# Pressure in the extreme-pressure PCM

In the extreme-pressure polarizable continuum model (XP-PCM), a solute occupies a cavity in a continuous medium that repels its electrons and is polarized by its charge. The solute is compressed by shrinking the cavity while raising the repulsion. This page expresses the resulting pressure through the electron density at a single cavity size, derives the hard-wall limit for a hydrogen atom, and evaluates the pressure of that atom in a penetrable spherical box.

## 1. Premises and conventions

We use Hartree atomic units. Energies are in $E_\mathrm h$, lengths in $a_0$, and pressures in $E_\mathrm h/a_0^3$, which equals 29421 GPa. The electrons are nonrelativistic and the nuclei are fixed point charges. The symbol $\rho(\mathbf r)$ denotes the electron number density, so $\rho\ge0$.

**P1. Cavity.** The cavity is a sphere of radius $R$ centred on the origin. Uniform scaling changes $R$ and leaves the nuclei in place:

$$V_c=\tfrac43\pi R^3,\qquad dV_c=4\pi R^2\,dR. \tag{1}$$

**P2. Repulsion.** An electron outside the cavity has an extra potential energy $Z>0$. Here $Z$ is a barrier height, not a nuclear charge. With $\Theta_\mathrm{out}=1$ for $r>R$ and $\Theta_\mathrm{out}=0$ for $r<R$,

$$G_\mathrm{rep}=Z\int\rho\,\Theta_\mathrm{out}\,d^3r=Z\,N_\mathrm{out}, \tag{2}$$

where $N_\mathrm{out}$ is the mean number of electrons outside the cavity.

**P3. Barrier law.** The barrier rises as the cavity shrinks:

$$Z=Z_0\left(\frac{V_c}{V_0}\right)^{-(3+\eta)/3}=Z_0\left(\frac{R_0}{R}\right)^{3+\eta}. \tag{3}$$

The constant $Z_0$ is the barrier of a reference cavity with radius $R_0$ and volume $V_0$. The constant $\eta\ge0$ sets how quickly the medium hardens.

**P4. Polarization.** The medium is a linear, local, isotropic dielectric. The relative permittivity is 1 inside the cavity and $\varepsilon\ge1$ outside, and $\varepsilon$ is a differentiable function of $V_c$. The term $G_\mathrm{es}[\rho;R]$ is the electrostatic free energy of the solute's mean charge distribution in the presence of the dielectric, minus its value in vacuum.

**P5. State.** With $\hat H_0$ the Hamiltonian of the isolated solute, the free energy $G(R)$ is the minimum of

$$\mathcal G[\Psi;R]=\langle\Psi|\hat H_0|\Psi\rangle+G_\mathrm{rep}+G_\mathrm{es} \tag{4}$$

over normalized wave functions. The set of allowed wave functions does not depend on $R$. We assume that the minimizer $\Psi_R$ exists, that it depends differentiably on $R$, and that its density is continuous at the cavity surface.

**P6. Pressure.** The pressure is defined by

$$p=-\frac{dG}{dV_c}, \tag{5}$$

with $Z$ and $\varepsilon$ following the volume as laid down in P3 and P4. A positive pressure means that compression raises $G$.

## 2. The Hellmann–Feynman step

The free energy $G(R)=\mathcal G[\Psi_R;R]$ depends on $R$ explicitly, through the boundary, the barrier and the permittivity. It also depends on $R$ implicitly, through the wave function. The chain rule separates the two:

$$\frac{dG}{dR}=\left(\frac{\partial\mathcal G}{\partial R}\right)_{\Psi}+\delta\mathcal G\!\left[\frac{d\Psi_R}{dR}\right].$$

Here $\delta\mathcal G[\chi]$ is the first-order change of $\mathcal G$ at fixed $R$ when $\Psi_R$ is displaced along $\chi$.

Because $\Psi_R$ is a minimum under the normalization constraint, there is a Lagrange multiplier $E$ such that, for every $\chi$,

$$\delta\mathcal G[\chi]=E\left(\langle\chi|\Psi_R\rangle+\langle\Psi_R|\chi\rangle\right).$$

For $\chi=d\Psi_R/dR$ the bracket is $d\langle\Psi_R|\Psi_R\rangle/dR$. This vanishes, since the norm is 1 at every radius. Hence

$$\frac{dG}{dR}=\left(\frac{\partial\mathcal G}{\partial R}\right)_{\Psi}. \tag{6}$$

This is the Hellmann–Feynman theorem in variational form. The argument uses stationarity and does not require $\mathcal G$ to be linear in the density, so it covers $G_\mathrm{es}$ as well.

The nuclei stay in place, so $\hat H_0$ contains no $R$. Equations (4) to (6) then give

$$p=-\left(\frac{\partial G_\mathrm{rep}}{\partial V_c}\right)_{\rho}-\left(\frac{\partial G_\mathrm{es}}{\partial V_c}\right)_{\rho}. \tag{7}$$

## 3. The pressure formula

At fixed density, both factors of $G_\mathrm{rep}=ZN_\mathrm{out}$ change with the volume.

**The boundary moves.** In spherical coordinates,

$$N_\mathrm{out}=\int_R^\infty r^2\,dr\int\rho(r,\Omega)\,d\Omega .$$

At fixed $\rho$, the radius appears in the lower limit and nowhere else. Define the average of the density over the cavity surface,

$$\langle\rho\rangle_S=\frac1{4\pi}\int\rho(R,\Omega)\,d\Omega .$$

Since $\rho$ is continuous there, the fundamental theorem of calculus gives $(\partial N_\mathrm{out}/\partial R)_\rho=-4\pi R^2\langle\rho\rangle_S$. Dividing by $dV_c/dR$ from (1),

$$\left(\frac{\partial N_\mathrm{out}}{\partial V_c}\right)_\rho=-\langle\rho\rangle_S. \tag{8}$$

**The barrier changes.** Differentiating the power law (3),

$$\frac{dZ}{dV_c}=-\frac{3+\eta}{3}\,\frac{Z}{V_c}. \tag{9}$$

**Both together.** The product rule gives

$$\left(\frac{\partial G_\mathrm{rep}}{\partial V_c}\right)_\rho=-Z\langle\rho\rangle_S-\frac{3+\eta}{3V_c}\,ZN_\mathrm{out}.$$

Inserting this in (7) yields the result:

$$\boxed{\,p=Z\langle\rho\rangle_S+\frac{3+\eta}{3V_c}\,G_\mathrm{rep}+p_\mathrm{es}\,},\qquad p_\mathrm{es}=-\left(\frac{\partial G_\mathrm{es}}{\partial V_c}\right)_\rho. \tag{10}$$

We call the first term $p_\mathrm{surf}$ and the second $p_\mathrm{bar}$. When the cavity loses a small volume $|dV_c|$, the boundary sweeps over $\langle\rho\rangle_S|dV_c|$ electrons, and each gains the energy $Z$. This costs $p_\mathrm{surf}|dV_c|$. The electrons that were already outside are lifted by the rise of the barrier, which costs $p_\mathrm{bar}|dV_c|$. Neither term can be negative.

Equation (10) holds under P1 to P6 for any number of electrons, and the density need not be spherical. It contains no derivative of the wave function, so the solution at one radius determines the pressure at that radius.

## 4. The hydrogen atom and its electrostatic term

From here on the solute is a hydrogen atom with its proton at the origin. We take its ground state to be real, spherical and nodeless, and write

$$\Psi=\frac{u(r)}{\sqrt{4\pi}\,r},\qquad u(0)=0,\qquad\int_0^\infty u^2\,dr=1 .$$

Then $\rho=u^2/(4\pi r^2)$. Using $3V_c=4\pi R^3$, the two repulsive terms become

$$p_\mathrm{surf}=\frac{Z\,u(R)^2}{4\pi R^2},\qquad p_\mathrm{bar}=\frac{(3+\eta)\,Z N_\mathrm{out}}{4\pi R^3}. \tag{11}$$

The net charge inside a sphere of radius $r$ is the proton's charge minus the enclosed part of the electron:

$$q(r)=1-\int_0^r u^2\,dr'=\int_r^\infty u^2\,dr' .$$

In particular $q(R)=N_\mathrm{out}$. By Gauss's law the displacement field has magnitude $D=q/r^2$, with or without the dielectric. The field energy density is $D^2/(8\pi\varepsilon)$ in the medium and $D^2/(8\pi)$ in vacuum. The two situations agree inside the cavity, so we integrate their difference over $r>R$:

$$G_\mathrm{es}=-\frac12\left(1-\frac1\varepsilon\right)J,\qquad J=\int_R^\infty\frac{q(r)^2}{r^2}\,dr. \tag{12}$$

At fixed density, $\partial J/\partial R=-N_\mathrm{out}^2/R^2$. Also, the derivative of $1-1/\varepsilon$ with respect to $V_c$ is $\varepsilon^{-2}\,d\varepsilon/dV_c$. Therefore

$$p_\mathrm{es}=-\left(1-\frac1\varepsilon\right)\frac{N_\mathrm{out}^2}{8\pi R^4}+\frac{J}{2\varepsilon^2}\,\frac{d\varepsilon}{dV_c}. \tag{13}$$

If the permittivity stays constant or rises on compression, then $d\varepsilon/dV_c\le0$ and $p_\mathrm{es}\le0$. Since $q$ decreases with $r$,

$$0\le J\le N_\mathrm{out}^2/R. \tag{14}$$

Thus $|p_\mathrm{es}|$ is bounded by a multiple of $N_\mathrm{out}^2$ that does not depend on $Z$.

To obtain the equation for $u$, we vary (12) with $\delta q(r')=\int_{r'}^\infty\delta(u^2)\,dr$ and exchange the order of integration. This gives $\delta G_\mathrm{es}=\int v\,\delta(u^2)\,dr$, with

$$v(r)=-\left(1-\frac1\varepsilon\right)\Theta_\mathrm{out}\int_R^r\frac{q(r')}{r'^2}\,dr' .$$

The potential $v$ vanishes inside the cavity, and $|v|\le1/R$ outside because $q\le1$. Stationarity of (4) now reads

$$-\tfrac12u''+\left(-\frac1r+Z\,\Theta_\mathrm{out}+v\right)u=E\,u. \tag{15}$$

The potential has a finite jump at $R$, so $u$ and $u'$ are continuous there. The same exchange of integrations shows that $\int v\,u^2dr=2G_\mathrm{es}$. Multiplying (15) by $u$ and integrating then gives $E=G+G_\mathrm{es}$.

## 5. The hard-wall limit

A hard wall is the condition $u=0$ for $r\ge R$. Let $u_\infty$ be the normalized ground state under that condition and $G_\infty(R)$ its energy. We now let $Z_0$, and with it $Z$, tend to infinity at fixed $R$, $\eta$ and $\varepsilon(V_c)$.

### Step 1. The eigenvalue stays bounded

The function $u_\infty$ is an allowed trial function in (4), and for it $G_\mathrm{rep}=G_\mathrm{es}=0$. Hence $G\le G_\infty$. For a lower bound, the expectation value of $\hat H_0$ is at least $-1/2$, the ground-state energy of the free atom. In addition $G_\mathrm{rep}\ge0$, and (12) and (14) give $-1/(2R)\le G_\mathrm{es}\le0$. Together these imply

$$-\frac12-\frac1R\le E\le G_\infty. \tag{16}$$

### Step 2. The tail outside the cavity

For $r>R$, equation (15) is $u''=K^2u$ with $K^2=2(Z-E-1/r+v)$. By (16) and the bound on $v$, there is a constant $C$, independent of $r$ and $Z$, such that $|K^2-2Z|\le C$. For $2Z>C$, the function $K$ therefore lies between $K_-=\sqrt{2Z-C}$ and $K_+=\sqrt{2Z+C}$.

The local decay rate $y=-u'/u$ obeys $y'=y^2-K^2$. If $y$ exceeded $K_+$ anywhere, it would diverge at a finite radius, and $u$ would have a node. If $y$ were below $K_-$ anywhere, it would become negative and stay negative, and $u$ could not be normalized. So $K_-\le y\le K_+$ throughout the exterior.

It follows that $u$ lies between $u(R)e^{-K_+(r-R)}$ and $u(R)e^{-K_-(r-R)}$. Both rates equal $\sqrt{2Z}\,[1+O(1/Z)]$. Evaluating $y$ at $R$ and integrating the squares of the two bounds gives

$$u'(R)=-\sqrt{2Z}\,u(R)\,[1+O(1/Z)],\qquad N_\mathrm{out}=\frac{u(R)^2}{2\sqrt{2Z}}\,[1+O(1/Z)]. \tag{17}$$

Substituting these in (11),

$$p_\mathrm{surf}=\frac{u'(R)^2}{8\pi R^2}\,[1+O(1/Z)],\qquad\frac{p_\mathrm{bar}}{p_\mathrm{surf}}=\frac{3+\eta}{2R\sqrt{2Z}}\,[1+O(1/Z)]. \tag{18}$$

### Step 3. The interior converges

Inside the cavity $u=A\,f(r;E)$, where $f$ is the solution of (15) with $f(0)=0$ and $f'(0)=1$. Both $f$ and $f'$ are continuous in $E$. Normalization requires

$$A^2\int_0^Rf^2\,dr=1-N_\mathrm{out}.$$

Since $E$ is confined to the interval (16), the amplitude $A$ and the slope $u'(R)$ are bounded. Equation (17) then gives $u(R)=O(Z^{-1/2})$ and $N_\mathrm{out}=O(Z^{-3/2})$.

Because $N_\mathrm{out}\to0$, the amplitude stays away from zero, and so $f(R;E)\to0$. Any limit point of $E$ thus belongs to a solution that vanishes at $R$ and has no node inside. That solution is the hard-wall ground state. Hence $E\to G_\infty$ and $u'(R)\to u_\infty'(R)$, the latter slope being taken from inside.

By (18), $p_\mathrm{bar}$ falls as $Z^{-1/2}$. By (13) and (14), $p_\mathrm{es}=O(Z^{-3})$. The surface term survives:

$$\lim_{Z\to\infty}p=\frac{u_\infty'(R)^2}{8\pi R^2}. \tag{19}$$

### Step 4. The limit is the hard-wall pressure

It remains to compare (19) with $-dG_\infty/dV_c$. Let $\phi(r;E)$ solve $\phi''=2(U-E)\phi$ for a potential $U(r)$ that does not depend on $E$, and let a dot denote $\partial/\partial E$. Differentiating the equation gives $\dot\phi''=2(U-E)\dot\phi-2\phi$. Multiply this by $\phi$ and subtract the original equation multiplied by $\dot\phi$:

$$\frac{d}{dr}\left(\phi\,\dot\phi'-\phi'\,\dot\phi\right)=-2\phi^2. \tag{20}$$

Apply (20) to $f$ at $E=G_\infty$ and integrate from $0$ to $R$. The bracket vanishes at the origin, and $f(R)=0$, so

$$f'(R)\,\dot f(R)=2\int_0^Rf^2\,dr .$$

The wall condition $f(R;G_\infty(R))=0$ holds at every radius. Its derivative with respect to $R$ is $f'(R)+\dot f(R)\,dG_\infty/dR=0$. Eliminating $\dot f(R)$,

$$\frac{dG_\infty}{dR}=-\frac{f'(R)^2}{2\int_0^Rf^2\,dr}=-\tfrac12u_\infty'(R)^2 .$$

With (1), the hard-wall pressure is

$$p_\infty=-\frac{dG_\infty}{dV_c}=\frac{u_\infty'(R)^2}{8\pi R^2}. \tag{21}$$

This equals (19), so the XP-PCM pressure of the atom tends to the hard-wall pressure as the barrier grows.

## 6. Solving the penetrable box

We now assume $\varepsilon=1$ at every volume. Then $v=0$, $p_\mathrm{es}=0$ and $G=E$. We consider radii for which $E<0$ and define

$$k=\sqrt{-2E},\qquad\kappa=\sqrt{2(Z-E)},\qquad\nu=1/\kappa .$$

Using the free-atom ground state as a trial function gives $E<Z-1/2$, because part of its density lies inside the cavity. Hence $\kappa>1$ and $0<\nu<1$.

In each region (15) has the form $u''=(\gamma^2-2/r)u$, with $\gamma=k$ inside and $\gamma=\kappa$ outside. The substitution $u=e^{-\gamma r}W(x)$ with $x=2\gamma r$ turns it into

$$x\,W_{xx}-x\,W_x+W/\gamma=0. \tag{22}$$

**Inside.** Setting $W=xM$ gives Kummer's equation, $xM_{xx}+(2-x)M_x-(1-1/k)M=0$. Its regular solution is the confluent hypergeometric function, so

$$f(r)=r\,e^{-kr}\,{}_1F_1(1-1/k;\,2;\,2kr). \tag{23}$$

**Outside.** Define the integrals

$$I_j(r)=\int_0^\infty e^{-s}s^{-\nu}(s+2\kappa r)^{\nu-j}\,ds,\qquad j=0,1 .$$

Inserting $W=I_0$ in (22) produces the integrand

$$-\nu\,\frac{\partial}{\partial s}\left[e^{-s}s^{1-\nu}(s+x)^{\nu-1}\right].$$

The bracket vanishes at both ends because $\nu<1$, so $I_0$ solves (22). It grows as $r^\nu$ at large $r$, which makes $e^{-\kappa r}I_0$ the decaying solution. Since $dI_0/dr=2I_1$, the logarithmic derivative of this solution at the surface is

$$L=-\kappa+\frac{2I_1(R)}{I_0(R)}. \tag{24}$$

**Matching.** Continuity of $u$ and $u'$ requires

$$f'(R)=L\,f(R), \tag{25}$$

and the ground-state energy is the lowest root of this equation.

**Normalization.** Write the probabilities inside and outside as $u(R)^2w_\mathrm{in}$ and $u(R)^2w_\mathrm{out}$. Integrating (20) from $R$ to infinity for the decaying solution gives $\dot L=2w_\mathrm{out}$. With $d\kappa/dE=-1/\kappa$,

$$w_\mathrm{in}=\frac{1}{f(R)^2}\int_0^Rf^2\,dr,\qquad w_\mathrm{out}=-\frac1{2\kappa}\,\frac{\partial L}{\partial\kappa}, \tag{26}$$

where the derivative includes the dependence of $\nu$ on $\kappa$. The two probabilities add to 1, so

$$u(R)^2=\frac1{w_\mathrm{in}+w_\mathrm{out}},\qquad N_\mathrm{out}=\frac{w_\mathrm{out}}{w_\mathrm{in}+w_\mathrm{out}}. \tag{27}$$

These are the two quantities that (11) needs.

## 7. Numerical illustration

Take a cavity of radius $R=R_0=$ 2 $a_0$, so that $Z=Z_0$, and keep $\varepsilon=1$. The assumed exponent is $\eta=$ 3 and the assumed barrier heights are $Z_0=$ 1, 10, 100 and 10000 $E_\mathrm h$. The results belong to this model with these assumed parameters.

At this radius the hard-wall problem has a closed solution. For $k=1/2$, equation (23) reduces to $f=r(1-r/2)e^{-r/2}$, whose first zero beyond the origin is at $r=2$. Thus $G_\infty=-1/8$, and (16) ensures $E<0$ for every barrier height. From $f'(2)=-e^{-1}$ and $\int_0^2f^2dr=2-14e^{-2}$, equation (21) gives

$$p_\infty=\frac{1}{64\pi\,(e^2-7)},$$

which is 376.1 GPa.

For each finite barrier we solve (25) for $G=E$, evaluate (26) and (27), and obtain the pressure terms from (11). The last column applies the definition (5) directly. For it we solve (25) again at the two radii $R\pm\Delta R$, with $\Delta R=$ 0.001 $a_0$ and $Z$ rescaled by (3), and form the difference quotient.

| $Z_0$ ($E_\mathrm h$) | $G$ ($E_\mathrm h$) | $N_\mathrm{out}$ | $p_\mathrm{surf}$ (GPa) | $p_\mathrm{bar}$ (GPa) | $p$ (GPa) | $-\Delta G/\Delta V_c$ (GPa) |
|---|---|---|---|---|---|---|
| 1 | -0.3806 | 0.0632 | 104.6 | 111.0 | 215.5 | 215.5 |
| 10 | -0.2426 | 0.00477 | 247.0 | 83.7 | 330.8 | 330.8 |
| 100 | -0.1675 | 1.99 × 10⁻⁴ | 328.7 | 34.9 | 363.6 | 363.6 |
| 10000 | -0.1295 | 2.24 × 10⁻⁷ | 371.0 | 3.9 | 375.0 | 375.0 |
| hard wall | $-1/8$ | 0 | 376.1 | 0 | 376.1 | 376.1 |

In the hard-wall row the difference quotient uses the roots of $f(R\pm\Delta R)=0$. In every row the formula and the difference quotient agree to within one part in $10^4$.

At the lowest barrier, $p_\mathrm{bar}$ supplies 51.5 % of the pressure, and a derivative taken at fixed $Z$ would miss this share. The share falls from row to row. At the highest barrier the ratio $p_\mathrm{bar}/p_\mathrm{surf}$ is 0.0106, and the leading term of (18) gives 0.0106. The total pressure there is 99.7 % of the hard-wall value.

The total pressure climbs toward $p_\infty$ as the barrier grows, while $p_\mathrm{bar}$ dies away and $p_\mathrm{surf}$ takes over. The points show the tabulated pressures against $Z_0$ for $R=$ 2 $a_0$, $\eta=$ 3 and $\varepsilon=1$. The curve is the high-barrier form $p_\mathrm{bar}\approx(3+\eta)\,p_\infty/(2R\sqrt{2Z_0})$ that follows from (18) and (19); it overestimates the barrier term at low barriers and approaches it at high ones.

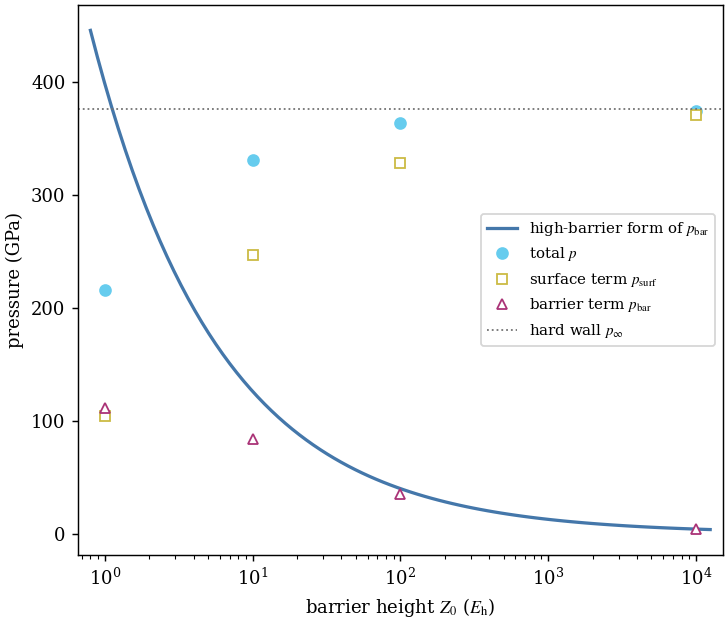

